## The far wings of a laser line and the ratio of $E_{95}$ to FWHM

**Student:** I have an injection-locked ArF laser with a full width at half maximum (FWHM) of $\Gamma$ = 0.2 pm, and you say this does not fix the chromatic blur. Why is one width not enough?

**Lecturer:** Definitions first. Let $x$ be the wavelength offset from the line centre, taken to run over the whole real axis. Let $S(x)$ be the energy per unit wavelength, even in $x$ and falling away from the centre. The FWHM follows from $S(\Gamma/2)=S(0)/2$. The width $E_{95}$ is the full width of the central interval that holds the fraction $p$ = 0.95 of the energy:

$$\int_{-E_{95}/2}^{E_{95}/2} S(x)\,dx = p\int_{-\infty}^{\infty} S(x)\,dx. \tag{1}$$

Let the lens shift its focus linearly with wavelength, $z=\kappa x$, with an assumed model slope of $\kappa$ = 250 nm/pm. We measure chromatic blur by the interval $\kappa E_{95}$ in which the fraction $p$ of the energy comes to focus. Now work out $\rho=E_{95}/\Gamma$ for two line shapes.

**Student:** A Lorentzian of unit area and half width $\gamma$ is

$$L(x)=\frac{1}{\pi}\,\frac{\gamma}{x^2+\gamma^2},\qquad \Gamma=2\gamma .$$

It holds $(2/\pi)\arctan(x/\gamma)$ between $-x$ and $x$. A Gaussian proportional to $\exp(-4\ln 2\,x^2/\Gamma^2)$ holds the fraction $\operatorname{erf}(2\sqrt{\ln 2}\,x/\Gamma)$. Setting each equal to $p$ at $x=E_{95}/2$ gives

$$\rho_{\mathrm L}=\tan\frac{\pi p}{2}\equiv t,\qquad \rho_{\mathrm G}=\frac{\operatorname{erf}^{-1}p}{\sqrt{\ln 2}}. \tag{2}$$

The ratios are 12.7 and 1.66. For our FWHM, $E_{95}$ is 2.54 pm or 0.333 pm, and the blur is 635 nm or 83.2 nm. But I object to the first result. It needs the line to stay Lorentzian out to 12.7 half widths from the centre.

### Where the assumption enters

**Lecturer:** It needs more than that. The left side of Eq. (1) uses the shape inside the interval, but the right side uses it at every offset. When you set the total energy to 1, you assumed that the $1/x^2$ wings continue without end. The energy of $L$ outside $\pm x$ is $(2/\pi)\arctan(\gamma/x)$, which for $x\gg\gamma$ falls as $2\gamma/(\pi x)$. Endless wings are the assumption we shall drop.

Multiply the line by a broad envelope of FWHM $W=2w$:

$$S(x)=L(x)\,T(x/w),\qquad \delta=\frac{\gamma}{w}\ll 1 .$$

Take $T(u)$ to be even, non-negative, non-increasing in $|u|$ and continuous for $|u|<1$, with $T(0)=1$. Require also a rounded or flat top, meaning that for some constant $C$

$$0\le 1-T(u)\le Cu^2. \tag{3}$$

**Student:** Then you have defeated your own purpose. With $y=x/\gamma$ the envelope is $T(\delta y)$, and it differs from 1 by at most $C\delta^2y^2$. Every correction should be of second order in $\delta$.

**Lecturer:** Test that on each of the three quantities we need: the half-maximum point, the energy inside the interval and the total energy. The half-maximum point $y_h$ satisfies $1+y_h^2=2T(\delta y_h)$. Since $T\le1$ we have $y_h\le1$, and then Eq. (3) gives

$$1-2C\delta^2\le y_h^2\le 1. \tag{4}$$

So the FWHM, now $\Gamma=2\gamma y_h$, has no first-order change. Next, the energy between $y=-Y$ and $y=Y$ is

$$Q(Y)=\frac1\pi\int_{-Y}^{Y}\frac{T(\delta y)}{1+y^2}\,dy .$$

Using Eq. (3) and $y^2/(1+y^2)<1$,

$$0\le\frac2\pi\arctan Y-Q(Y)\le\frac{2CY}{\pi}\,\delta^2. \tag{5}$$

At fixed $Y$ this change is also of second order.

**Student:** That is two out of three for me. For the total I let $Y$ go to infinity, and... the bound diverges.

**Lecturer:** So it tells us nothing there, and we must keep the whole envelope under the integral. Write the total energy as $1-\varepsilon$ and substitute $u=\delta y$:

$$\varepsilon=\frac1\pi\int_{-\infty}^{\infty}\frac{1-T(\delta y)}{1+y^2}\,dy=\frac{\delta}{\pi}\int_{-\infty}^{\infty}\frac{1-T(u)}{u^2+\delta^2}\,du .$$

Dropping $\delta^2$ from the last denominator leaves

$$\varepsilon=a\delta+O(\delta^2),\qquad a=\frac1\pi\int_{-\infty}^{\infty}\frac{1-T(u)}{u^2}\,du. \tag{6}$$

The positive number $a$ is finite, because its integrand is at most $C$ near the origin and at most $1/u^2$ far away.

**Student:** You dropped $\delta^2$ next to $u^2$ in an integral that passes through $u=0$. How do you know the error is of second order?

**Lecturer:** Subtract the two expressions and use Eq. (3) again:

$$0\le a\delta-\varepsilon=\frac{\delta^3}{\pi}\int_{-\infty}^{\infty}\frac{1-T(u)}{u^2(u^2+\delta^2)}\,du\le\frac{C\delta^3}{\pi}\cdot\frac{\pi}{\delta}=C\delta^2 .$$

The loss is therefore of first order. The envelope removes a substantial part of the light beyond $|x|\approx w$, and the Lorentzian holds an energy of order $\gamma/w$ there.

### The first correction

**Student:** Then let me finish it. With $Y=E_{95}/(2\gamma)$, Eq. (1) reads $Q(Y)=p(1-\varepsilon)$. As $\delta\to0$, $Q$ tends to the strictly increasing function $(2/\pi)\arctan Y$. Hence $Y$ tends to $t$ and stays bounded, and I may use Eq. (5). With Eq. (6),

$$\frac2\pi\arctan Y=p\,(1-a\delta)+O(\delta^2).$$

Expanding the tangent about $\pi p/2$ gives

$$Y=t-\frac{\pi p}{2}\,(1+t^2)\,a\delta+O(\delta^2).$$

**Lecturer:** Now use $(1+t^2)/t=2/\sin\pi p$. The ratio we want is $\rho=Y/y_h$, and by Eq. (4) the division by $y_h$ changes nothing at first order. For the same reason we may replace $\delta$ by the ratio of the two full widths, $\eta=\Gamma/W=\delta y_h$. As $\eta\to0$ at a fixed envelope shape $T$, the result is

$$\rho=t\left[1-Ka\,\frac{\Gamma}{W}+O(\eta^2)\right],\qquad K=\frac{\pi p}{\sin\pi p}. \tag{7}$$

The correction lowers the ratio, and for our $p$ the factor $K$ is 19.1.

**Student:** That factor looks suspicious. How can removing a small fraction of the energy shrink the width by 19.1 times that fraction?

**Lecturer:** Because the loss competes with the energy outside the interval, which is itself small. To first order, the new interval holds $p(1-\varepsilon)$ of the original Lorentzian, so the part of that Lorentzian outside it is $1-p+p\varepsilon$. Equate this to the wing formula $2/(\pi Y)$. Then $Y$ is proportional to $1/(1-p+p\varepsilon)$, and its fractional change is $-p\varepsilon/(1-p)$ at first order. This estimate gives $p/(1-p)$ = 19, within one percent of $K$.

### Its size for the ArF line

**Student:** With a coefficient that large I do not trust the first order. I want a case that can be solved without expanding.

**Lecturer:** Model the laser output with the envelope $T(u)=1/(1+u^2)$, for which $C=1$ and $a=1$. Partial fractions give

$$\frac{1}{(1+y^2)(1+\delta^2y^2)}=\frac{1}{1-\delta^2}\left[\frac{1}{1+y^2}-\frac{\delta^2}{1+\delta^2y^2}\right],$$

and therefore

$$Q(Y)=\frac{2}{\pi}\,\frac{\arctan Y-\delta\arctan(\delta Y)}{1-\delta^2}.$$

The total is $Q(\infty)=1/(1+\delta)$, so $\varepsilon=\delta/(1+\delta)$, in agreement with Eq. (6). Equation (1) becomes

$$\arctan Y-\delta\arctan(\delta Y)=\frac{\pi p}{2}\,(1-\delta). \tag{8}$$

For $\delta<1$ the left side increases with $Y$, so there is a single root. We hold the FWHM of the output at its given value. The half-maximum condition $(1+y_h^2)(1+\eta^2)=2$ then supplies

$$y_h=\sqrt{\frac{1-\eta^2}{1+\eta^2}},\qquad \delta=\frac{\eta}{y_h},\qquad \rho=\frac{Y}{y_h}. \tag{9}$$

Take an assumed envelope width of $W$ = 40 pm. The numbers that follow belong to this model spectrum, not to a particular laser.

**Student:** Then $\eta$ = 0.0050. The envelope narrows the line at half maximum by the fraction 2.5 × 10⁻⁵. At the edge of the old interval, $y=t$, it lowers the spectrum by 0.40 percent. It removes 0.50 percent of the energy altogether. None of these reaches one percent.

**Lecturer:** Yet Eq. (7) lowers the ratio by 9.5 percent, from 12.7 to 11.5. Solving Eqs. (8) and (9) gives 11.6, a reduction of 8.4 percent. The width $E_{95}$ falls from 2.54 pm to 2.33 pm. Of the energy removed, 96.4 percent lay outside the old interval, where the spectrum enters Eq. (1) through the total alone.

Here is the same calculation with other assumed envelope widths, all at the same FWHM.

| $W$ (pm) | $\rho$, first order | $\rho$, Eqs. (8) and (9) | Reduction, first order (percent) | Reduction, Eqs. (8) and (9) (percent) |
|---|---|---|---|---|
| 10 | 7.86 | 9.53 | 38.2 | 25.0 |
| 20 | 10.28 | 10.79 | 19.1 | 15.0 |
| 40 | 11.49 | 11.64 | 9.54 | 8.40 |
| 100 | 12.22 | 12.25 | 3.82 | 3.62 |
| 400 | 12.58 | 12.59 | 0.954 | 0.941 |

In every row the first order overstates the reduction, and the discrepancy shrinks as $W$ grows. Your distrust is justified in the top row: $\eta$ is 0.020 there, but the relative correction $K\eta$ is 0.38. It is $Ka\eta$ that must be small in Eq. (7). To bring the first-order reduction down to 1 percent, this envelope must be 382 pm wide, which is 150 times the uncorrected $E_{95}$.

The slow climb of $\rho$ towards the pure Lorentzian value 12.7 shows how distant wings still matter when we plot the ratio against $W$ for our model envelope, at fixed $\Gamma$ = 0.2 pm and $p$ = 0.95. The first-order curve merges with the solution of Eqs. (8) and (9) for wide envelopes and drops well below it for narrow ones. Over the whole range shown, the full solution stays far above the Gaussian value 1.66.

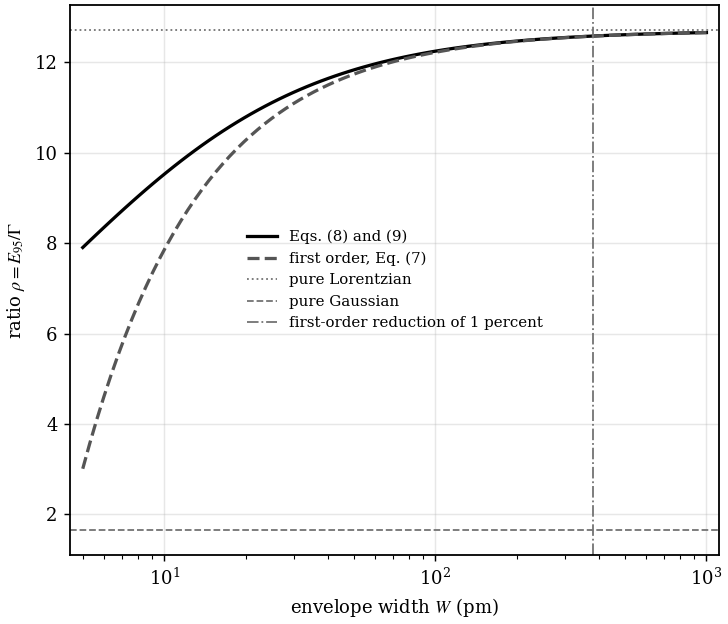

**Student:** You chose an envelope that makes the integral easy. Would another shape remove the effect?

**Lecturer:** At first order the shape enters through $a$, and $a$ is positive for every envelope we admitted. For a Gaussian envelope, $T=\exp(-u^2\ln2)$, integrating Eq. (6) by parts gives $a=2\sqrt{\ln2/\pi}$ = 0.939. For a sharp cut at $|u|=1$ the integral gives $a=2/\pi$ = 0.637. At $W$ = 40 pm the first-order reductions are 9.0 and 6.1 percent. The sharp cut also describes a pure Lorentzian whose total energy is summed over a finite window of width $W$, so the choice of that window changes the $E_{95}$ you obtain.

**Student:** And does the Gaussian line suffer in the same way?

**Lecturer:** There your first argument works. The Gaussian has the finite variance $\Gamma^2/(8\ln2)$, so Eq. (3) can be averaged over the whole line:

$$\varepsilon\le\frac{C}{w^2}\,\frac{\Gamma^2}{8\ln2}=\frac{C\eta^2}{2\ln2}.$$

For our model envelope this bound is 1.8 × 10⁻⁵. The half-maximum point, the enclosed energy and the total all change at second order, so $\rho_{\mathrm G}$ has no first-order correction.

### What follows for the blur

**Student:** The blur for the Lorentzian then drops from 635 nm to 582 nm. Does the image intensity change by a similar percentage?

**Lecturer:** We can bound that change. Split the Lorentzian into the part kept and the part removed, each normalised to unit area:

$$L=(1-\varepsilon)S_1+\varepsilon S_2,\qquad S_1=\frac{LT}{1-\varepsilon},\qquad S_2=\frac{L\,(1-T)}{\varepsilon}.$$

Assume that different wavelengths add in intensity. Assume also that at a given image point and a fixed total energy each wavelength alone would give an intensity between 0 and $I_{\max}$. The intensities $I_1$ and $I_2$ produced by $S_1$ and $S_2$ are weighted averages, so they lie in that range too. The pure Lorentzian gives $I_{\mathrm L}=(1-\varepsilon)I_1+\varepsilon I_2$, whence

$$|I_{\mathrm L}-I_1|=\varepsilon\,|I_2-I_1|\le\varepsilon I_{\max}. \tag{10}$$

The factor $K$ does not appear. In our model the intensity changes by at most 0.50 percent of $I_{\max}$, while $E_{95}$ changes by 8.4 percent.

**Student:** So the value 12.7 rests on endless wings. For a fixed envelope shape of the kind we admitted, it is lowered by the fraction $Ka\Gamma/W$ to first order in $\Gamma/W$. Does your original claim survive that?

**Lecturer:** It does. The pure Lorentzian gave 7.63 times the blur of the pure Gaussian, and the Lorentzian with our model envelope still gives 6.99 times that blur. All three spectra have a FWHM of 0.2 pm, so the FWHM alone does not fix the chromatic blur.